# Diffusivity of total hydrogen when Mg acceptors trap it

## Question

I am modelling the activation anneal of a Mg-doped GaN layer at 1000 K. Free hydrogen has density $h$ and diffusivity $D$. Each Mg acceptor can bind one hydrogen, and in local equilibrium the bound density is

$$b=\frac{N_A h}{h+K_d},$$

where $N_A$ is the acceptor density and $K_d$ is a dissociation constant with the unit of a density. I neglect the built-in field and want a diffusion equation for the total hydrogen $C=h+b$.

If I multiply $D$ by the fraction of hydrogen that is free, I get $D/[1+N_A/(h+K_d)]$. A colleague has $D/[1+N_AK_d/(h+K_d)^2]$ instead. Which one belongs in Fick's law for $C$, how does it follow, and what does it mean for the anneal?

## Answer

Your colleague's expression belongs in Fick's law for the total hydrogen:

$$D_{\rm eff}=\frac{D}{1+\dfrac{N_AK_d}{(h+K_d)^2}} .$$

Yours is the diffusivity of labelled hydrogen in a layer whose total hydrogen is uniform. Both are derived below.

### 1. Premises

- The problem is one-dimensional, with coordinate $x$ and time $t$. Temperature, $N_A$, $D$ and $K_d$ are constant and uniform.
- Bound hydrogen does not move. Free hydrogen has the flux $J=-D\,\partial h/\partial x$. The electric field is set to zero, so there is no drift term.
- An acceptor holds at most one hydrogen. Capture proceeds at the rate $k_c h(N_A-b)$ per volume and release at the rate $k_e b$.
- Inside the layer, hydrogen is neither created nor destroyed, and the acceptors are the only traps.
- Capture and release are fast compared with diffusion. Section 5 turns this into an inequality.

### 2. Local equilibrium

The two densities obey

$$\frac{\partial b}{\partial t}=k_c h(N_A-b)-k_e b, \tag{1}$$

$$\frac{\partial h}{\partial t}=D\frac{\partial^2 h}{\partial x^2}-\bigl[k_c h(N_A-b)-k_e b\bigr]. \tag{2}$$

Local equilibrium means that capture balances release at each point: $k_c h(N_A-b)=k_e b$. With $K_d=k_e/k_c$ this reads $h(N_A-b)=K_d b$, and solving for $b$ gives

$$b=\frac{N_A h}{h+K_d}. \tag{3}$$

At $h=K_d$ half of the acceptors are occupied, which gives $K_d$ its meaning.

### 3. The equation for the total

Add (1) and (2). The exchange terms cancel, whether or not they are in balance:

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 h}{\partial x^2}. \tag{4}$$

The right side contains $h$, while the left side contains $C$. Equation (3) connects them:

$$C(h)=h+\frac{N_A h}{h+K_d}.$$

By the quotient rule,

$$\frac{db}{dh}=N_A\frac{(h+K_d)-h}{(h+K_d)^2}=\frac{N_AK_d}{(h+K_d)^2}\equiv g(h),
\qquad \frac{dC}{dh}=1+g(h). \tag{5}$$

Since $1+g>0$, $C$ increases strictly with $h$, and each value of $C$ belongs to one value of $h$. Because $N_A$ and $K_d$ are uniform, $C$ depends on position through $h$ alone, and the chain rule gives

$$\frac{\partial C}{\partial x}=(1+g)\frac{\partial h}{\partial x}
\quad\Longrightarrow\quad
J=-D\frac{\partial h}{\partial x}=-\frac{D}{1+g}\frac{\partial C}{\partial x}.$$

Inserting this flux into $\partial C/\partial t=-\partial J/\partial x$ yields

$$\boxed{\;\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\!\left(D_{\rm eff}\frac{\partial C}{\partial x}\right),\qquad
D_{\rm eff}=\frac{D}{1+N_AK_d/(h+K_d)^2}\;} \tag{6}$$

The position of $D_{\rm eff}$ matters, because it varies with $x$ through $h$. In the equation for $C$ it stands inside the outer derivative. For the free density, (4) and (5) give $(1+g)\,\partial h/\partial t=D\,\partial^2h/\partial x^2$, hence

$$\frac{\partial h}{\partial t}=D_{\rm eff}(h)\frac{\partial^2 h}{\partial x^2},$$

with the same function standing outside both derivatives.

### 4. The same result in terms of $C$

To evaluate $D_{\rm eff}$ from a given total, solve for $h$. Multiplying $C=h+N_Ah/(h+K_d)$ by $h+K_d$ gives

$$h^2+(K_d+N_A-C)h-K_dC=0.$$

For $C>0$ the product of the two roots is $-K_dC<0$, so one root is positive:

$$h=\frac{C-N_A-K_d+S}{2},\qquad S=\sqrt{(C-N_A-K_d)^2+4K_dC}. \tag{7}$$

Expanding the squares shows that the radicand can also be written as

$$S^2=(C-N_A+K_d)^2+4K_dN_A .$$

This form gives $dS/dC=(C-N_A+K_d)/S$. Since $D_{\rm eff}=D\,dh/dC$,

$$D_{\rm eff}=\frac D2\left[1+\frac{C-N_A+K_d}{\sqrt{(C-N_A+K_d)^2+4K_dN_A}}\right]. \tag{8}$$

Three cases follow:

- **Nearly empty traps**, $h\ll K_d$: $D_{\rm eff}\to D_{\rm low}=D/(1+N_A/K_d)$.
- **Total equal to $N_A-K_d$** (for $N_A>K_d$): the fraction in (8) vanishes, and $D_{\rm eff}=D/2$.
- **Saturated traps**, $h\to\infty$: $g\to0$ and $D_{\rm eff}\to D$.

Because $g$ falls as $h$ rises, $D_{\rm eff}$ rises steadily with the hydrogen content. During an anneal that removes hydrogen, the diffusivity at a given point therefore falls as its hydrogen content falls.

### 5. When exchange is fast enough

The condition follows from (1) and (2) without assuming local equilibrium for the disturbance. Take a uniform equilibrium state $h_0,b_0$ and add small disturbances $\delta h,\delta b\propto e^{iqx-st}$, where $q$ is a wavenumber and $s$ a decay rate. Define

$$\alpha=k_c(N_A-b_0),\qquad \beta=k_c h_0+k_e=k_c(h_0+K_d).$$

To first order in the disturbances, the net capture rate changes by $\alpha\,\delta h-\beta\,\delta b$, so

$$(s-Dq^2-\alpha)\,\delta h+\beta\,\delta b=0,\qquad
\alpha\,\delta h+(s-\beta)\,\delta b=0 .$$

A nonzero solution requires a vanishing determinant:

$$s^2-s(\alpha+\beta+Dq^2)+\beta Dq^2=0. \tag{9}$$

The smaller root describes slow diffusion. Its expansion in powers of $Dq^2$ is

$$s=\frac{\beta}{\alpha+\beta}Dq^2\left[1-\frac{\alpha Dq^2}{(\alpha+\beta)^2}+\dots\right]. \tag{10}$$

From (3), $N_A-b_0=N_AK_d/(h_0+K_d)$, so $\alpha/\beta=N_AK_d/(h_0+K_d)^2=g(h_0)$. The leading term of (10) is therefore $s=Dq^2/(1+g)=D_{\rm eff}q^2$. This confirms (6) by a second route. The second term supplies the condition for local equilibrium at small $Dq^2/(\alpha+\beta)$:

$$\varepsilon\equiv\frac{\alpha Dq^2}{(\alpha+\beta)^2}\ll1. \tag{11}$$

### 6. What the free fraction describes

Suppose $h$ and $b$ are uniform, and a part of the hydrogen carries a label that does not change its rates. Let $h^*$ and $b^*$ be the labelled densities and $C^*=h^*+b^*$. Labelled atoms compete for the same empty acceptors, so their balance is $k_ch^*(N_A-b)=k_eb^*$. Dividing by $k_ch(N_A-b)=k_eb$ gives $h^*/h=b^*/b$, and therefore $h^*=(h/C)\,C^*$. With $h/C$ uniform, the labelled flux is

$$J^*=-D\frac{\partial h^*}{\partial x}=-D\frac hC\frac{\partial C^*}{\partial x},
\qquad D^*=D\frac hC=\frac{D}{1+N_A/(h+K_d)} .$$

This is your expression. It uses the average free fraction $h/C$, whereas a gradient of the total calls for the marginal one, $dh/dC$: the share of a small addition of hydrogen that stays free. Comparing denominators,

$$\frac{N_AK_d}{(h+K_d)^2}=\frac{N_A}{h+K_d}\cdot\frac{K_d}{h+K_d}<\frac{N_A}{h+K_d}\qquad(h>0),$$

so $D_{\rm eff}>D^*$. The traps fill up, and an added atom finds fewer empty ones than the average atom did. The two diffusivities coincide in the limit $h\to0$.

### 7. Numerical illustration: an anneal at 1000 K

Take a model GaN:Mg layer with $N_A=$ 2 × 10¹⁹ cm$^{-3}$ and thickness $L=$ 500 nm. Let the free diffusivity and the dissociation constant follow the assumed laws

$$D=D_\infty e^{-E_m/k_BT},\qquad K_d=K_\infty e^{-E_b/k_BT},$$

with temperature-independent prefactors. The assumed parameters are $D_\infty=$ 0.001 cm$^2$/s, $E_m=$ 0.8 eV, $K_\infty=$ 10²² cm$^{-3}$ and $E_b=$ 0.9 eV. The results below belong to this model.

At 1000 K these give $D=$ 9.29 × 10⁻⁸ cm$^2$/s and $K_d=$ 2.91 × 10¹⁷ cm$^{-3}$. Equations (7) and (8) then yield:

| $C/N_A$ | $h$ (cm$^{-3}$) | $D_{\rm eff}/D$ | $D^*/D=h/C$ |
|---|---|---|---|
| 0.01 | 2.90 × 10¹⁵ | 0.0146 | 0.0145 |
| 0.5 | 2.76 × 10¹⁷ | 0.0523 | 0.0276 |
| 0.9 | 1.41 × 10¹⁸ | 0.333 | 0.0786 |
| 1 | 2.27 × 10¹⁸ | 0.530 | 0.114 |

Between the last row and the first, $D_{\rm eff}$ drops by a factor of 36.2. In the last row, where the total hydrogen equals the acceptor density, using the free fraction would underestimate the diffusivity by a factor of 4.67.

The plot below shows both ratios against $C/N_A$ at 1000 K, with $N_A=$ 2 × 10¹⁹ cm$^{-3}$ held fixed. $D_{\rm eff}$ climbs steeply around $C=N_A$, where the traps fill up, and then levels off towards $D$. The free fraction rises much more gradually beyond that point, because the bound hydrogen still counts in the average.

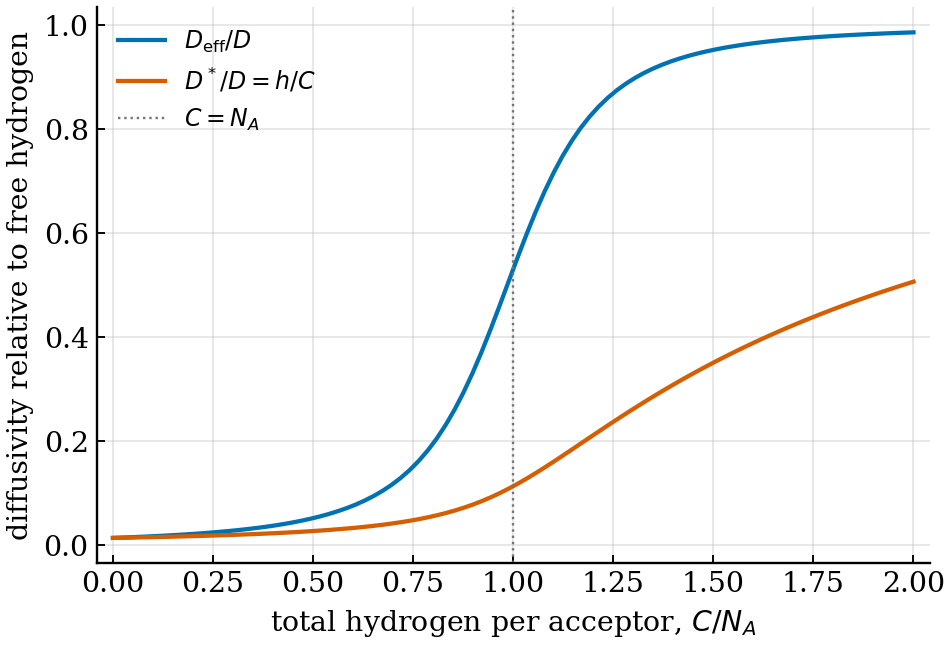

**Late stage.** Once $h\ll K_d$ throughout the layer, $D_{\rm eff}$ is the constant $D_{\rm low}=$ 1.33 × 10⁻⁹ cm$^2$/s, and (6) becomes linear. Let the surface at $x=0$ hold $h=0$, and let no hydrogen cross $x=L$. The modes that meet both conditions are

$$\sin\frac{(2m+1)\pi x}{2L},\qquad m=0,1,2,\dots,$$

with decay rates $D_{\rm low}[(2m+1)\pi/2L]^2$. The slowest has $m=0$, so the remaining hydrogen finally decays as $e^{-t/\tau}$ with

$$\tau=\frac{4L^2}{\pi^2D_{\rm low}}=\frac{4L^2}{\pi^2D}\left(1+\frac{N_A}{K_d}\right).$$

The model gives $\tau=$ 0.760 s. Without traps the same layer would have 0.0109 s, shorter by the factor $1+N_A/K_d=$ 69.7.

**Check of local equilibrium.** Assume a capture coefficient $k_c=4\pi r_cD$ with an assumed capture radius $r_c=$ 1 nm. For nearly empty traps, $\alpha=k_cN_A$ and $\beta=k_cK_d$. With $q=\pi/2L$, (11) gives $\varepsilon=$ 3.8 × 10⁻⁵, so the slowest mode meets the condition.

**Temperature dependence.** Write $D_{\rm low}=DK_d/(K_d+N_A)$ and differentiate its logarithm with respect to $-1/(k_BT)$ at fixed $N_A$. The apparent activation energy is

$$E_{\rm app}=E_m+E_b\frac{N_A}{N_A+K_d},$$

which is 1.69 eV at 1000 K. The late stage of this anneal thus carries the migration energy plus nearly the whole binding energy.